# The Langmuir ceiling on oxide-to-nitride selectivity

The oxide-to-nitride selectivity of a polishing slurry is $S=R_O/R_N$, where $R_O$ and $R_N$ are the thicknesses of oxide and nitride removed per unit time from blanket films under the same conditions. The slurry contains an additive at molar concentration $c$ that can occupy removal sites on both films. With the index $i$ standing for $O$ (oxide) or $N$ (nitride), the premises are as follows.

1. **Sites.** Each film has a fixed number of equivalent, independent sites per unit area. A site is either open or covered by one additive molecule.
2. **Supply.** The dissolved concentration $c$ is uniform, is the same at both films and is not depleted by adsorption.
3. **Removal.** A fully open film obeys Preston's law, $R_{i0}=\kappa_i PV$, with pressure $P$, sliding speed $V$ and Preston coefficient $\kappa_i$. Each open site contributes its share of this rate, and a covered site contributes nothing.
4. **Fixed conditions.** Pressure, speed, temperature, pH, abrasive and pad state stay the same when $c$ is changed. The additive acts by covering film sites and in no other way.
5. **Steady state.** Rates are taken after the coverage has become constant in time.

## Problem 1. The fraction of sites left open

On one of the films, an open site captures an additive molecule at the rate $k_a c$. A covered site loses its molecule by desorption at the rate $k_d$ and by the rubbing of pad and abrasive at the rate $k_s$. The three coefficients are independent of concentration and coverage, and polishing away an open site exposes another open site. Find the covered fraction $\theta$ as a function of time, starting from a clean surface, and find its steady value.

**Solution.** Capture acts on the open fraction $1-\theta$ and loss acts on the covered fraction $\theta$, so

$$\frac{d\theta}{dt}=k_a c\,(1-\theta)-(k_d+k_s)\,\theta .$$

This linear equation, with $\theta(0)=0$, has the solution

$$\theta(t)=\frac{k_a c}{k_a c+k_d+k_s}\left(1-e^{-t/\tau}\right),\qquad \frac1\tau=k_a c+k_d+k_s .$$

Premise 5 therefore means $t\gg\tau$. Define the adsorption constant $K=k_a/(k_d+k_s)$, which has the unit of an inverse concentration. Each film has its own constant $K_i$, and the steady coverage takes the form of the Langmuir isotherm:

$$\theta_i=\frac{K_i c}{1+K_i c},\qquad 1-\theta_i=\frac{1}{1+K_i c}. \tag{1}$$

Half of the sites are covered at $c=1/K_i$. Because $K_i$ contains $k_s$, it belongs to the chosen polishing conditions; it reduces to the equilibrium adsorption constant $k_a/k_d$ when $k_s=0$.

## Problem 2. The two rates and their ratio

Find the removal rate of each film and the selectivity as functions of $c$.

**Solution.** By premise 3, the rate is the additive-free rate multiplied by the open fraction. Equation (1) gives

$$R_i=R_{i0}(1-\theta_i)=\frac{\kappa_i PV}{1+K_i c}. \tag{2}$$

For positive $K_O$ and $K_N$, both rates fall as additive is added. In their ratio the common factor $PV$ cancels, and the nitride's blocking factor moves to the numerator:

$$S(c)=S_0\,\frac{1+K_N c}{1+K_O c},\qquad S_0=\frac{R_{O0}}{R_{N0}}=\frac{\kappa_O}{\kappa_N}. \tag{3}$$

Here $S_0$ is the selectivity without additive. The factor that multiplies it is $(1-\theta_O)/(1-\theta_N)$, the ratio of the open fractions. The additive thus raises selectivity when it leaves a smaller fraction of the nitride open than of the oxide.

## Problem 3. The ceiling

(a) Show that $S$ is bounded when $K_O>0$, and find when its limit at high concentration is an upper bound. (b) Examine $K_O=0$. (c) Suppose that a fixed fraction $f>0$ of the dissolved additive is in the form that adsorbs, the same form on both films, and that the $K_i$ refer to that form. Find the effect on the limit.

**Solution.** (a) Differentiating equation (3) gives

$$\frac{dS}{dc}=S_0\,\frac{K_N-K_O}{(1+K_O c)^2},$$

whose sign is that of $K_N-K_O$ at every concentration. Dividing the numerator and denominator of equation (3) by $c$ and letting $c\to\infty$ gives

$$S_\infty=S_0\,\frac{K_N}{K_O}=S_0\,r,\qquad r\equiv\frac{K_N}{K_O}. \tag{4}$$

Subtracting equation (3) from equation (4) leaves

$$S_\infty-S=\frac{S_0\,(r-1)}{1+K_O c}=\frac{S_\infty-S_0}{1+K_O c}. \tag{5}$$

Three cases follow.

- For $K_N>K_O$, the selectivity rises steadily and obeys $S_0\le S<S_\infty$. The limit is a ceiling that no finite concentration reaches.
- For $K_N=K_O$, both films slow down by the same factor and $S=S_0$.
- For $K_N<K_O$, the selectivity falls toward $S_\infty$, which is then a floor.

The bound arises because each open fraction in equation (1) approaches $1/(K_i c)$ once $K_i c\gg1$. Both rates then fall as $1/c$, and the concentration cancels from their ratio.

(b) With $K_O=0$, equation (3) becomes $S=S_0(1+K_N c)$, which grows without bound. The ceiling is therefore a consequence of adsorption on the oxide, however weak that adsorption is.

(c) The concentration $c$ in equation (3) is replaced by $fc$. The factor $f$ cancels in the limit, so $S_\infty$ is unchanged, while the total concentration needed for a given selectivity is multiplied by $1/f$. From here on, $f$ is absorbed into the $K_i$, so that $c$ is the total dissolved concentration, and $K_N>K_O>0$ is assumed.

## Problem 4. The price in oxide rate

(a) Express the selectivity through the oxide rate. (b) A process requires $S\ge S_t$ and $R_O\ge R_{\min}$, where $S_0<S_t<S_\infty$ and $0<R_{\min}<R_{O0}$. Find the concentrations that meet both requirements.

**Solution.** (a) By equation (2), the factor $1/(1+K_O c)$ in equation (5) equals $R_O/R_{O0}$. Hence

$$S=S_\infty-(S_\infty-S_0)\,\frac{R_O}{R_{O0}}. \tag{6}$$

A plot of selectivity against oxide rate is a straight line from $S_0$ at the full rate to $S_\infty$ at zero rate. Rearranged, the line reads

$$\frac{S-S_0}{S_\infty-S_0}=1-\frac{R_O}{R_{O0}}=\theta_O .$$

The fraction of the available selectivity gain that has been collected equals the fraction of the oxide rate that has been lost. Half of the gain is reached at $c=1/K_O$, with half of the oxide rate left. Nine tenths of it is reached at $c=9/K_O$, with one tenth left. The concentration scale for approaching the ceiling is thus set by the smaller constant, $K_O$.

(b) Since $S$ rises with $c$, the selectivity requirement sets a lowest concentration, found by putting $S=S_t$ in equation (5). Since $R_O$ falls with $c$, the rate requirement sets a highest concentration, found by putting $R_O=R_{\min}$ in equation (2):

$$c_{\rm lo}=\frac{1}{K_O}\,\frac{S_t-S_0}{S_\infty-S_t},\qquad c_{\rm hi}=\frac{1}{K_O}\left(\frac{R_{O0}}{R_{\min}}-1\right). \tag{7}$$

The lower limit diverges as the target approaches the ceiling. By equation (6), the condition $c_{\rm lo}\le c_{\rm hi}$ for a process window to exist is equivalent to

$$S_t\le S_\infty-(S_\infty-S_0)\,\frac{R_{\min}}{R_{O0}}. \tag{8}$$

The right side is the highest selectivity compatible with the rate requirement, and it lies below $S_\infty$.

## Problem 5. Reading a concentration series

(a) Show how the ceiling follows from rates at finite concentrations. (b) Find the concentration at which a small relative change in $c$ produces the largest relative change in $S$.

**Solution.** (a) The reciprocal of equation (2) is linear in concentration:

$$\frac1{R_i}=\frac1{R_{i0}}+m_i c,\qquad m_i=\frac{K_i}{R_{i0}} .$$

For each film, the slope divided by the intercept is $K_i$. The ratio of the two slopes is $m_N/m_O=(R_{O0}/R_{N0})(K_N/K_O)$, which is the ceiling. The rates at zero additive and at any one concentration $c>0$ therefore determine it:

$$S_\infty=\frac{1/R_N(c)-1/R_{N0}}{1/R_O(c)-1/R_{O0}}. \tag{9}$$

(b) The logarithmic derivative of equation (3) is the difference of the coverages:

$$G\equiv\frac{d\ln S}{d\ln c}=\theta_N-\theta_O=\frac{K_N-K_O}{1/c+K_N+K_O+K_NK_O\,c}.$$

The two terms of the denominator that depend on $c$ have a constant product, so their sum is smallest when they are equal. This gives

$$c_m=\frac1{\sqrt{K_OK_N}},\qquad G(c_m)=\frac{\sqrt r-1}{\sqrt r+1},\qquad S(c_m)=\sqrt{S_0S_\infty}. \tag{10}$$

Above $c_m$, each further percent of additive yields a smaller relative gain, and $G$ tends to zero as both coverages tend to one.

## Problem 6. Incomplete blocking of the nitride

Change premise 3 for the nitride: a covered site is now removed at a fraction $\varepsilon$ of the open-site rate, with $0<\varepsilon<1$. The coverages still follow equation (1), and covered oxide sites remain fully blocked. Find the highest selectivity and the concentrations at which a target $S_t$ is met.

**Solution.** The nitride rate becomes

$$R_N=R_{N0}\left[(1-\theta_N)+\varepsilon\theta_N\right]=R_{N0}\,\frac{1+\varepsilon K_N c}{1+K_N c},$$

and the selectivity becomes

$$S_\varepsilon=S_0\,\frac{1+K_N c}{(1+K_O c)(1+\varepsilon K_N c)}. \tag{11}$$

This is equation (3) divided by a factor of at least one, so $S_\infty$ remains an upper bound. At high concentration the nitride rate tends to $\varepsilon R_{N0}$ while the oxide rate tends to zero, so $S_\varepsilon$ tends to zero.

To locate the maximum, put $u=1+K_N c$. Then $1+K_O c=(r-1+u)/r$ and $1+\varepsilon K_N c=1-\varepsilon+\varepsilon u$, which gives

$$\frac{S_\infty}{S_\varepsilon}=\frac{(r-1)(1-\varepsilon)}{u}+\varepsilon u+(1-\varepsilon)+\varepsilon(r-1).$$

The first two terms have a constant product, so the sum is smallest when they are equal, at $u^2=(r-1)(1-\varepsilon)/\varepsilon$. This point lies at a positive concentration when $u>1$, that is, when $r(1-\varepsilon)>1$. Under that condition the peak is

$$c_{\rm pk}=\frac1{K_N}\left[\sqrt{\frac{(r-1)(1-\varepsilon)}{\varepsilon}}-1\right],\qquad S_{\rm pk}=\frac{S_\infty}{\left[\sqrt{1-\varepsilon}+\sqrt{\varepsilon(r-1)}\right]^2}. \tag{12}$$

For a target with $S_0<S_t<S_{\rm pk}$, write $y=K_N c$, $q=S_0/S_t$ and $B=q-1/r-\varepsilon$. Setting $S_\varepsilon=S_t$ in equation (11) gives $(\varepsilon/r)y^2-By+1-q=0$. The target is met between the two roots,

$$c_\pm=\frac{B\pm\sqrt{B^2-4(\varepsilon/r)(1-q)}}{2\varepsilon K_O}. \tag{13}$$

## Problem 7. A model slurry with picolinic acid

Picolinic acid is the additive in a model slurry that is taken to obey premises 1 to 5. Oxide and nitride films are polished at a pressure of 25 kPa and a sliding speed of 1 m/s. The following parameters are assumed, so all results below are those of the model.

| Assumed parameter | Oxide | Nitride |
|---|---|---|
| Preston coefficient $\kappa_i$ (1/Pa) | 2.0 × 10⁻¹³ | 5.0 × 10⁻¹⁴ |
| Adsorption constant $K_i$ (L/mmol) | 0.01 | 0.2 |

Find the ceiling, and follow the rates and the selectivity up to 500 mmol/L of acid.

**Solution.** Preston's law gives additive-free rates of 300 nm/min for oxide and 75 nm/min for nitride, so $S_0$ is 4. The ratio $r$ of the adsorption constants is 20. By equation (4), the ceiling $S_\infty$ is **80**.

Equations (1) to (3) give the concentration series.

| $c$ (mmol/L) | $\theta_O$ | $\theta_N$ | $R_O$ (nm/min) | $R_N$ (nm/min) | $S$ |
|---|---|---|---|---|---|
| 0 | 0 | 0 | 300 | 75 | 4 |
| 10 | 0.0909 | 0.667 | 273 | 25 | 10.9 |
| 50 | 0.333 | 0.909 | 200 | 6.82 | 29.3 |
| 100 | 0.500 | 0.952 | 150 | 3.57 | 42 |
| 250 | 0.714 | 0.980 | 85.7 | 1.47 | 58.3 |
| 500 | 0.833 | 0.990 | 50 | 0.743 | 67.3 |

By equation (10), the relative response is strongest at 22.4 mmol/L, where $S$ is 17.9 and $G$ is 0.635. The last two rows lie above that concentration: doubling the acid from 250 to 500 mmol/L raises the selectivity by 16% and lowers the oxide rate by 42%.

Inserting the unrounded rates of the first two rows into equation (9) returns a ceiling of 80, although the selectivity in the second row is less than one fifth of that value.

## Problem 8. Choosing the picolinic acid concentration

With the model slurry of Problem 7, an overpolish step lasts as long as it takes to remove 60 nm of blanket oxide. Exposed nitride is taken to polish at its blanket rate throughout the step and may lose at most 2 nm. The oxide rate must be at least 150 nm/min. The molecular mass of the acid is given as 123.11 amu.

(a) Find the concentration window. (b) Decide whether more acid can meet a nitride allowance of 0.5 nm. (c) Repeat both parts with an assumed residual fraction $\varepsilon$ of 0.01 on covered nitride sites.

**Solution.** (a) Both films polish for the same time, so the thicknesses removed obey $\Delta h_N=\Delta h_O/S$. Without acid the nitride would lose 15 nm, and the allowance requires a selectivity $S_t$ of 30. The right side of equation (8) is 42, which exceeds this target, so a window exists.

Equation (7) puts the window between **52 and 100 mmol/L**. Multiplying by the molar mass converts these limits to 6.40 and 12.3 g/L. At the lower edge the oxide rate is 197 nm/min and the step takes 18.2 s. At the upper edge the step takes 24 s and the nitride loses 1.43 nm.

(b) The tighter allowance requires a selectivity of 120, which is above the ceiling of 80. At every concentration the nitride loss exceeds $\Delta h_O/S_\infty$, which is 0.750 nm, so more acid cannot meet it. By equation (4), the remedy must raise the product $S_0K_N/K_O$. At the present $S_0$, the ratio $K_N/K_O$ would have to exceed 30 even with the rate requirement dropped.

(c) The condition $r(1-\varepsilon)>1$ holds, and equation (12) gives a peak selectivity of 39.1 at 212 mmol/L. By equation (13), the target of 30 is met between 64.8 and 669 mmol/L. The oxide rate is unaffected by $\varepsilon$, so $c_{\rm hi}$ still applies, and the window narrows to the range from 64.8 to 100 mmol/L.

The smallest nitride loss at any concentration is now 1.54 nm, above the bound of 0.750 nm for complete blocking. With either blocking rule, no concentration of picolinic acid in this model slurry meets the allowance of 0.5 nm.

The selectivities for the two blocking rules rise together at low concentration and then part: $S$ keeps climbing toward the ceiling of 80, while $S_\varepsilon$, with $\varepsilon$ equal to 0.01, peaks at 39.1 and falls. Both are plotted against the acid concentration on a logarithmic axis, with $S_0$ held at 4, $K_O$ at 0.01 L/mmol and $K_N$ at 0.2 L/mmol. Each process window runs from the point where its curve first reaches the target of 30 to the vertical line at 100 mmol/L, beyond which the oxide rate is too low.

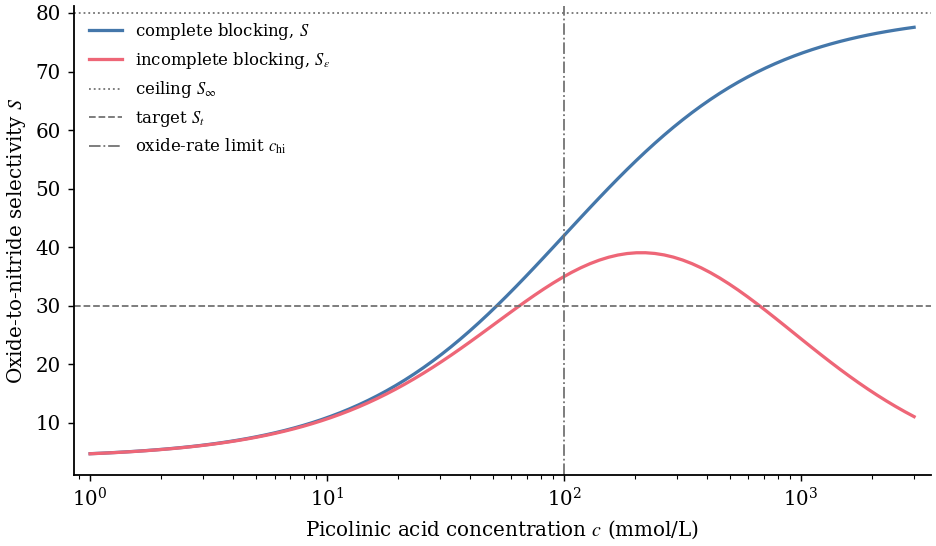

